## Appendix: Substrate pinch-off voltage from sheet-density readings

### Problem

A gallium nitride heterostructure has a buffer of thickness $t$ = 1500 nm with an electrode on its back. The electron gas is grounded through its contacts, and there is no top gate. Its sheet density $n_s$ is read at five substrate voltages $V_{\text{sub}}$, counted relative to the channel. The values below are made for this exercise and rounded as data are.

| $V_{\text{sub}}$ (V) | $n_s$ (cm⁻²) |
|---:|---:|
| 0 | 8.16 × 10¹² |
| −30 | 7.08 × 10¹² |
| −60 | 6.11 × 10¹² |
| −90 | 5.09 × 10¹² |
| −120 | 4.03 × 10¹² |

The density readings have independent errors of zero mean and standard deviation $s$ = 4 × 10¹⁰ cm⁻². The voltages are taken as free of error. The thickness has an independent standard uncertainty of 30 nm. Wanted are the density $n_0$ at zero substrate voltage, the buffer capacitance per area $C_b$, the permittivity of the buffer and the pinch-off voltage $V_p$, with their errors.

### Model

Let $z$ run from the channel ($z=0$) down to the back electrode ($z=t$), and let $q>0$ be the elementary charge. The premises are:

- The surface charge and the polarisation charges are frozen. Together, those at and above the channel amount to $\sigma_f$ per area.
- The buffer is insulating, with uniform permittivity $\varepsilon$ and a frozen charge density $\rho(z)$.
- The electric displacement above the surface is zero.
- The electron gas is a thin sheet. The change of its Fermi energy with density is left out, so contact potentials add a constant $\varphi_0$ to $V_{\text{sub}}$.

Gauss's law gives the downward field in the buffer:

$$E(z)=\frac{1}{\varepsilon}\left[\sigma_f-qn_s+\int_0^z\rho(z')\,dz'\right].$$

The potential of the back electrode relative to the channel is $V_{\text{sub}}+\varphi_0=-\int_0^t E\,dz$. Exchanging the order of the double integral and solving for the density gives

$$qn_s=\sigma_f+\frac1t\int_0^t(t-z)\rho(z)\,dz+\frac{\varepsilon}{t}\left(V_{\text{sub}}+\varphi_0\right).$$

All terms except the one in $V_{\text{sub}}$ are constant and make up $qn_0$. With $C_b=\varepsilon/t$,

$$n_s=n_0+\frac{C_b}{q}V_{\text{sub}},\qquad V_p=-\frac{qn_0}{C_b}.$$

The line holds for $V_{\text{sub}}\ge V_p$, where $n_s\ge0$.

### Inference

Write $b=C_b/q$ for the slope, $\bar V$ and $\bar n$ for the means of the $N=5$ readings, and $S=\sum_i(V_i-\bar V)^2$. Least squares with equal weights gives

$$b=\frac1S\sum_i(V_i-\bar V)\,n_i,\qquad n_0=\bar n-b\bar V,\qquad V_p=\bar V-\frac{\bar n}{b}.$$

The data yield $b$ = 3.42 × 10¹⁰ V⁻¹ cm⁻², hence $C_b$ = 5.47 × 10⁻⁵ F/m². The density at zero voltage is $n_0$ = 8.144 × 10¹² cm⁻², and the pinch-off voltage is $V_p$ = -238.4 V. The relative permittivity follows from $\varepsilon_r=C_bt/\varepsilon_0$ as 9.27.

The squared residuals, summed and divided by $s^2$, give 1.7. This lies below the value 3 expected for five readings and two fitted parameters, so the scatter gives no reason to reject the line.

The fitted line reaches zero density about as far beyond the last reading, at −120 V, as the readings themselves span. The plot shows the five densities against the substrate voltage, together with the line $n_s=n_0+bV_{\text{sub}}$ for the fitted $n_0$ and $b$, extended to $V_p$.

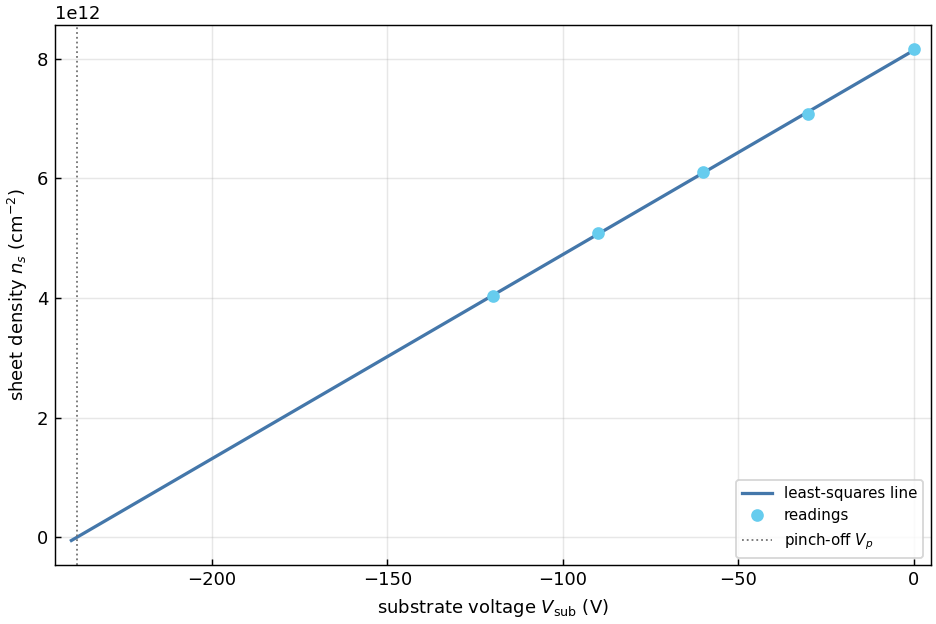

### How the errors carry through

The weights $(V_i-\bar V)/S$ in $b$ sum to zero, so the errors of $\bar n$ and $b$ are uncorrelated. Their variances are $s^2/N$ and $s^2/S$. It follows that

$$\sigma_b=\frac{s}{\sqrt S},\qquad \sigma_{n_0}=s\sqrt{\frac1N+\frac{\bar V^2}{S}}.$$

To first order in the errors,

$$\delta V_p=-\frac{\delta\bar n}{b}+\frac{\bar n}{b^2}\,\delta b.$$

Inserting $\bar n/b=\bar V-V_p$ and adding the two independent variances gives

$$\sigma_{V_p}=\frac{s}{b}\sqrt{\frac1N+\frac{(V_p-\bar V)^2}{S}}.$$

The second term under the root is the cost of extrapolating from the centre of the data to pinch-off. Here it supplies 95 % of the variance.

The standard errors are 3.1 × 10¹⁰ cm⁻² for $n_0$, 6.8 × 10⁻⁷ F/m² for $C_b$ and 2.3 V for $V_p$. The errors of $n_0$ and $b$ have the covariance $-\bar V s^2/S$, which is positive for these negative voltages. Omitting it would raise the error of $V_p$ to 3.1 V.

For the permittivity, the thickness error enters as well:

$$\frac{\sigma_{\varepsilon_r}}{\varepsilon_r}=\sqrt{\left(\frac{\sigma_b}{b}\right)^2+\left(\frac{\sigma_t}{t}\right)^2}.$$

This gives a standard error of 0.22 for $\varepsilon_r$. The thickness does not enter $V_p$.

Errors shared by all readings act differently:

- A common scale factor on the densities multiplies $n_0$ and $b$ alike. It changes $C_b$ and $\varepsilon_r$ but leaves $V_p$ unchanged.
- A common density offset $\delta$ leaves $b$ unchanged and shifts $V_p$ by $-\delta/b$.

### Consequence for the buffer field

Between zero bias and pinch-off, the term $-qn_s$ in the field rises by $qn_0$. The downward field therefore grows at every depth by

$$\Delta E=\frac{qn_0}{\varepsilon}=\frac{|V_p|}{t},$$

which is 1.59 × 10⁶ V/cm for the fitted values. The extrapolated $V_p$ is thus the pinch-off voltage on the premise that the buffer stays insulating under this added field.